Student: The small component of a stationary Dirac state is supposed to carry the weight ⟨T⟩/(2mc²), where T is the kinetic energy. That looks like the result of an expansion in the potential energy divided by mc², and a Coulomb potential is unbounded at the nucleus. From which premises does it follow?

Lecturer: Take one electron of mass m and charge −e in a static electric field, with no vector potential. Write x for the position vector, r = |x|, and p = −iħ∇. The potential energy V(x) is real, continuous except at isolated points, tends to zero at infinity, and satisfies V ≤ 0. In the standard representation the four-component wave function ψ consists of an upper two-component spinor φ and a lower one χ, and the Dirac Hamiltonian H acts as follows:

upper part of Hψ = (mc² + V)φ + c σ·p χ,
lower part of Hψ = c σ·p φ + (−mc² + V)χ.   (1)

The Pauli matrices obey σⱼσₖ + σₖσⱼ = 2δⱼₖ. It follows that (σ·n)² = 1 for a unit vector n, and that (σ·p)² = p², because the components of p commute with one another.

We consider a bound stationary state, Hψ = (mc² + E)ψ. Thus E is measured from the rest energy, and we take it in the range −2mc² < E < 0. We require the mean potential energy to be finite. With ‖φ‖² = ⟨φ|φ⟩ = ∫ φ†φ d³x, and likewise for χ, the normalisation and the weight w of the lower spinor are

⟨φ|φ⟩ + ⟨χ|χ⟩ = 1,   w = ⟨χ|χ⟩.   (2)

We call φ the large component and χ the small component, and the calculation of w has to justify those names.

Student: Before that, the split into upper and lower parts depends on the representation. Why should w mean anything if I can change it by mixing the four components?

Lecturer: Let β be the matrix that multiplies mc² in H. By (1) it is +1 on the upper spinor and −1 on the lower one, so

⟨ψ|β|ψ⟩ = (1 − w) − w = 1 − 2w.   (3)

A constant unitary change of representation U sends ψ to Uψ and β to UβU†, which leaves the left side unchanged. So w is the weight of the eigenspace β = −1 in any such representation. In the standard one that eigenspace is the lower spinor.

Student: Then show me how χ is tied to φ, without expanding anything.

Lecturer: Insert (1) in Hψ = (mc² + E)ψ and collect the terms without derivatives. The rest energy cancels in the upper equation and doubles in the lower one:

(E − V)φ = c σ·p χ,   (4a)
(2mc² + E − V)χ = c σ·p φ.   (4b)

Define D(x) = 2mc² + E − V(x). Since V ≤ 0 and E > −2mc², we have D ≥ 2mc² + E > 0, so we may divide (4b) by D at each point where V is finite:

χ = [c/(2mc² + E − V)] σ·p φ.   (5)

No term has been dropped, so under our premises this relation is exact. It fixes χ once φ and E are known.

Student: You have written a fraction that contains V next to an operator that differentiates. Does it matter which acts first?

Lecturer: It does, and (4b) settles the order: first differentiate φ, then divide by D. For the other order the product rule, with ∇(1/D) = ∇V/D², gives

c σ·p (φ/D) = (c/D) σ·p φ − iħc (σ·∇V)φ/D².

The last term is absent from (5). To keep the order visible, define the dimensionless function

K(x) = 2mc²/D = 1/[1 + (E − V)/(2mc²)].

Then (5) reads

χ = K σ·p φ/(2mc).   (6)

Substitution in (4a) eliminates the small component:

(1/2m) σ·p (K σ·p φ) + Vφ = Eφ.   (7)

Taking the squared norm of (6) gives the weight, still without approximation:

w = ‖K σ·p φ‖²/(4m²c²).   (8)

Student: And now you will put K = 1. But in a Coulomb field V goes to −∞ at the nucleus, so K goes to zero there, however large c is. The geometric series for K diverges wherever |E − V| exceeds 2mc².

Lecturer: We can do without that series, because K is bounded. From V ≤ 0 we have

0 < K ≤ Kₘ,   where Kₘ = 1/[1 + E/(2mc²)].

Define the non-relativistic limit as c → ∞ with m, ħ and the function V held fixed. As a further premise, consider a state that has such a limit: E tends to a finite value E₀, and φ and ∇φ converge in the mean square to a function φ₀ and its gradient. Then Kₘ tends to 1, and K tends to 1 at each point where V is finite.

Now write

K σ·p φ − σ·p φ₀ = K σ·p (φ − φ₀) + (K − 1) σ·p φ₀.

The triangle inequality gives

‖K σ·p φ − σ·p φ₀‖ ≤ Kₘ ‖σ·p (φ − φ₀)‖ + ‖(K − 1) σ·p φ₀‖.   (9)

The first term on the right tends to zero by the premise on the gradients. The square of the second is the integral of (K − 1)² |σ·p φ₀|². Once c is large enough that Kₘ ≤ 2, this integrand is at most |σ·p φ₀|², which is integrable and independent of c. The integrand also tends to zero except at isolated points. By the dominated convergence theorem its integral tends to zero. Hence K σ·p φ converges in the mean square to σ·p φ₀, even though K vanishes at a Coulomb singularity.

Student: That gives you the norm of σ·p φ₀. I still need it to be a kinetic energy, and I need φ₀ to be a normalised Schrödinger wave function.

Lecturer: Integration by parts and (σ·p)² = p² give

‖σ·p φ₀‖² = ⟨φ₀|p²|φ₀⟩ = ħ² ∫ |∇φ₀|² d³x.

By (8) and (9), 4m²c²w tends to this finite number. Therefore w tends to zero, which justifies the name of the small component, and (2) gives ‖φ₀‖ = 1.

For the equation obeyed by φ₀, take the scalar product of (7) with a smooth spinor η that vanishes outside a closed bounded region free of singular points of V. Moving the outer σ·p onto η gives

(1/2m) ⟨σ·p η|K σ·p φ⟩ + ⟨η|V|φ⟩ = E⟨η|φ⟩.

Each term converges, the first one by (9). The limit is the weak form of the Schrödinger equation, (p²/2m + V)φ₀ = E₀φ₀, away from the singular points. With the mean kinetic energy of that state,

⟨T⟩ = ⟨φ₀|p²|φ₀⟩/(2m),

we have shown that 2mc²w tends to ⟨T⟩. In other words, to leading order in 1/c²,

w ≈ w₀,   where w₀ = ⟨T⟩/(2mc²).   (10)

Student: A limit tells me nothing about the error at the actual value of c. I want a case where I can calculate w itself and compare.

Lecturer: Take a fixed point charge Ze, so that in SI units

V = −Ze²/(4πε₀r) = −ζħc/r,   ζ = Zα,

where α = e²/(4πε₀ħc) is the fine-structure constant. We require 0 < ζ < 1. Let n = x/r, let u be a constant spinor with u†u = 1, and look for a state with a spherically symmetric large component:

φ = g(r) u/√(4π),   χ = i f(r) (σ·n) u/√(4π).   (11)

The form of χ is dictated by (5), because σ·p acting on g(r)u gives −iħ g′(r) (σ·n)u, with the prime denoting d/dr. We take g and f real. Since (σ·n)² = 1, the normalisation and the weight become

∫ (g² + f²) r² dr = 1,   w = ∫ f² r² dr,

with radial integrals running from 0 to ∞.

For (4a) we need the derivative of f σ·n. Write this as (f/r) σ·x and use ∇(f/r) = (f/r)′ n, together with (σ·n)(σ·x) = r and σ₁² + σ₂² + σ₃² = 3:

σ·∇ [(f/r) σ·x] = r (f/r)′ + 3f/r = f′ + 2f/r.

The factor −i in p and the factor i in χ multiply to 1. Equations (4a) and (4b) therefore reduce to

(E + ζħc/r) g = ħc (f′ + 2f/r),   (12a)
(2mc² + E + ζħc/r) f = −ħc g′.   (12b)

Try a nodeless solution in which the two radial functions are proportional:

g = N r^(s−1) exp(−λr),   f = a g,

with constants s, a and λ > 0, and a normalisation factor N.

Student: Why should they be proportional? Equation (5) has a denominator that varies strongly with r.

Lecturer: It is a trial form, and it stands if it satisfies both equations at every r. Its derivative is g′ = [(s − 1)/r − λ]g. After division by g, each of the equations (12) contains a constant term and a term in 1/r, and these must balance separately. That gives four conditions:

from (12a), terms in 1/r:   ζ = a(1 + s),
from (12b), terms in 1/r:   aζ = 1 − s,
from (12a), constant terms:   E = −ħcaλ,
from (12b), constant terms:   a(2mc² + E) = ħcλ.

Multiply the second condition by 1 + s and use the first. The result is ζ² = 1 − s², so s = ±γ, where

γ = √(1 − ζ²) = √(1 − Z²α²).

Near the origin the radial integrand of the mean potential energy behaves as r^(2s−1). Its integral diverges for s = −γ, so our premise of a finite mean potential energy selects s = γ. The first two conditions then give

a = ζ/(1 + γ) = (1 − γ)/ζ,   a² = (1 − γ)/(1 + γ),   (13)

where a² is the product of the two forms of a. Inserting the fourth condition in the third gives E = −a²(2mc² + E). Since 1 + a² = 2/(1 + γ), this yields

E = −2mc² a²/(1 + a²) = −mc²(1 − γ).   (14)

This energy lies in the range we required. Finally, the fourth condition gives

λ = a(1 + γ)mc/ħ = ζmc/ħ = Z/a₀,   (15)

where a₀ = ħ/(αmc) is the Bohr radius. All four conditions are met. In the limit c → ∞ at fixed V, ζ tends to zero, γ tends to 1 and λ stays fixed. So g becomes a multiple of exp(−Zr/a₀), which identifies our solution as the 1s state.

Student: For the weight I suppose we now need N, and with it a gamma function.

Lecturer: N cancels. Because f = ag, the two components have squared norms in the ratio a² to 1, and those squared norms add up to 1. Hence

w = a²/(1 + a²) = (1 − γ)/2.   (16)

Now evaluate (10) independently. The Schrödinger 1s function satisfies dφ₀/dr = −λφ₀, so the integral of |∇φ₀|² is λ². With (15),

⟨T⟩ = ħ²λ²/(2m) = ζ²mc²/2,   w₀ = ζ²/4 = (Zα)²/4.   (17)

The binomial series γ = 1 − ζ²/2 − ζ⁴/8 − …, which converges for ζ < 1, turns (16) into

w = ζ²/4 + ζ⁴/16 + … .

Its leading term is w₀. We can also state the error in closed form. From (16), 1 − w = (1 + γ)/2, so

w(1 − w) = (1 − γ²)/4 = w₀,   and hence (w − w₀)/w = w.   (18)

For this state the leading-order value lies below the true weight, and its relative error equals the weight itself.

Student: I accept the algebra, but I still do not see what became of the varying denominator, or of the region near the nucleus.

Lecturer: Define r₀ as the radius at which |V| = 2mc², so that r₀ = ζħ/(2mc). Equations (14) and (16) give E/(2mc²) = −w, and therefore

K = 1/(1 − w + r₀/r).

The logarithmic derivative of g, rewritten with (13) and (15), is

−g′/g = λ + (1 − γ)/r = (2mc/ħ) a (1 − w + r₀/r).

The radial form of (6) is f = −ħKg′/(2mc), and the bracket in g′ cancels the one in K, leaving f = ag. If you put K = 1 while keeping this g, you multiply f by 1 − w + r₀/r, which grows without bound as r → 0. So your objection holds point by point: K = 1 misrepresents χ near the nucleus.

The weight, however, is an integral. The radial density f²r² is proportional to r^(2γ) exp(−2λr). Put t = 2λr and note that 2λr₀ = ζ². The fraction of w that lies inside r₀ is then

P = [∫ t^(2γ) exp(−t) dt from 0 to ζ²]/Γ(2γ + 1) < ζ^(4γ+2)/Γ(2γ + 2),   (19)

where Γ is the gamma function and the bound follows from exp(−t) < 1. As ζ tends to zero, the exponent 4γ + 2 tends to 6, and this fraction vanishes.

Student: There is another ambiguity. You evaluated the kinetic energy with the Schrödinger function φ₀. If I put K = 1 in (8), I get the same expression with the Dirac function φ instead. Which one is meant?

Lecturer: Call your version w₁ = ⟨φ|p²|φ⟩/(4m²c²), and calculate it. We need

⟨φ|p²|φ⟩ = ħ² ∫ [λ + (1 − γ)/r]² g² r² dr.

Here the integral of g²r² is 1 − w. For a distribution proportional to r^(2γ) exp(−2λr), the same substitution t = 2λr shows that the mean of r^(−k) is (2λ)^k Γ(2γ + 1 − k)/Γ(2γ + 1). The mean of 1/r is thus λ/γ, and the mean of 1/r² is 2λ²/[γ(2γ − 1)], provided γ > 1/2. The mean of the squared bracket is

λ² [1 + 2(1 − γ)/γ + 2(1 − γ)²/(γ(2γ − 1))] = λ²/(2γ − 1).

Using 2γ − 1 = 1 − 4w and (18), we obtain

w₁ = (1 − w)w₀/(1 − 4w) = w(1 − w)²/(1 − 4w).   (20)

The two estimates differ from the true weight by

w − w₀ = w²,   w₁ − w = w²(2 + w)/(1 − 4w).

For γ > 1/2 they enclose it, w₀ < w < w₁. Both differences begin at order ζ⁴, so either function gives the leading term ζ²/4.

Student: You found E/(2mc²) = −w along the way. Is that an accident of the trial form?

Lecturer: It follows from (3) by a separate argument, which also checks (16). The Hellmann–Feynman theorem applies to a normalised bound eigenstate that depends differentiably on a parameter. Take m as the parameter, with V fixed. By (1), ∂H/∂m = c²β, so

d(mc² + E)/dm = c²⟨ψ|β|ψ⟩ = c²(1 − 2w).

For the point Coulomb potential, measure lengths in units of ħ/(mc). Then H becomes mc² times an operator that contains ζ but not m, and ζ itself does not contain m. Each discrete eigenvalue mc² + E is therefore proportional to m, and its derivative is (mc² + E)/m. Equating the two expressions for the derivative gives

w = −E/(2mc²).   (21)

This holds for each such bound state in the point Coulomb field, with no use of the trial form. With the 1s energy (14) it returns (1 − γ)/2.

Student: Then put in numbers for the K shell of copper. There the electron is not alone, so what do you take for V?

Lecturer: We model one K-shell electron as moving in the field of a point charge with an assumed effective charge number Z = 28, which stands for the screened nuclear charge. The numbers that follow belong to this one-electron model.

With 1/α = 137.036 and mc² = 511.0 keV we have ζ = 0.2043 and γ = 0.97890, so the conditions ζ < 1 and γ > 1/2 are met. Equation (15) gives the decay length 1/λ = 1.89 pm, and (14) gives E = −10.78 keV. By (13) the ratio of the small to the large radial function is a = 0.103 at every radius.

The potential energy exceeds 2mc² in magnitude inside r₀ = 39.5 fm. By (19), that region holds a fraction P = 1.4 × 10⁻⁵ of the weight of the small component.

The Schrödinger kinetic energy (17) is ⟨T⟩ = 10.67 keV, and the three expressions for the weight are:

leading order with φ₀:   w₀ = (Zα)²/4 = 0.01044,
Dirac solution:   w = (1 − γ)/2 = 0.01055,
leading order with φ:   w₁ = 0.01078.

The small component thus carries 1.05 % of the probability of the model's K-shell electron, and ⟨T⟩/(2mc²) falls short of that weight by 1.05 % of its value, as (18) requires.

Compared with the exact 1s weight w, the estimate w₀ lies below and w₁ above over the whole plotted range of the charge number Z, with α held fixed. The three curves nearly coincide up to the marked value Z = 28 of our copper model and separate for heavier nuclei. There w₁ departs faster, because by (20) it diverges as γ approaches 1/2, at Z ≈ 119 beyond the plotted range, while w and w₀ stay finite.

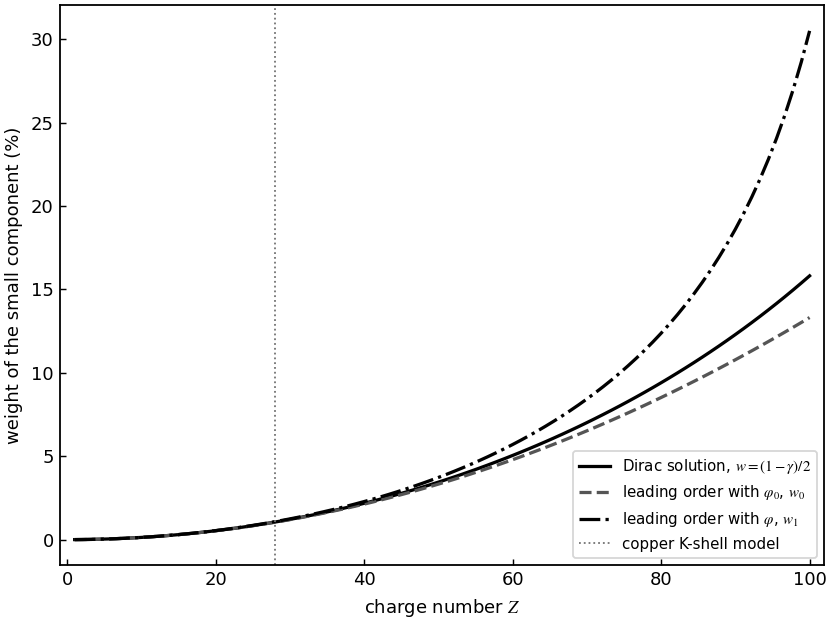

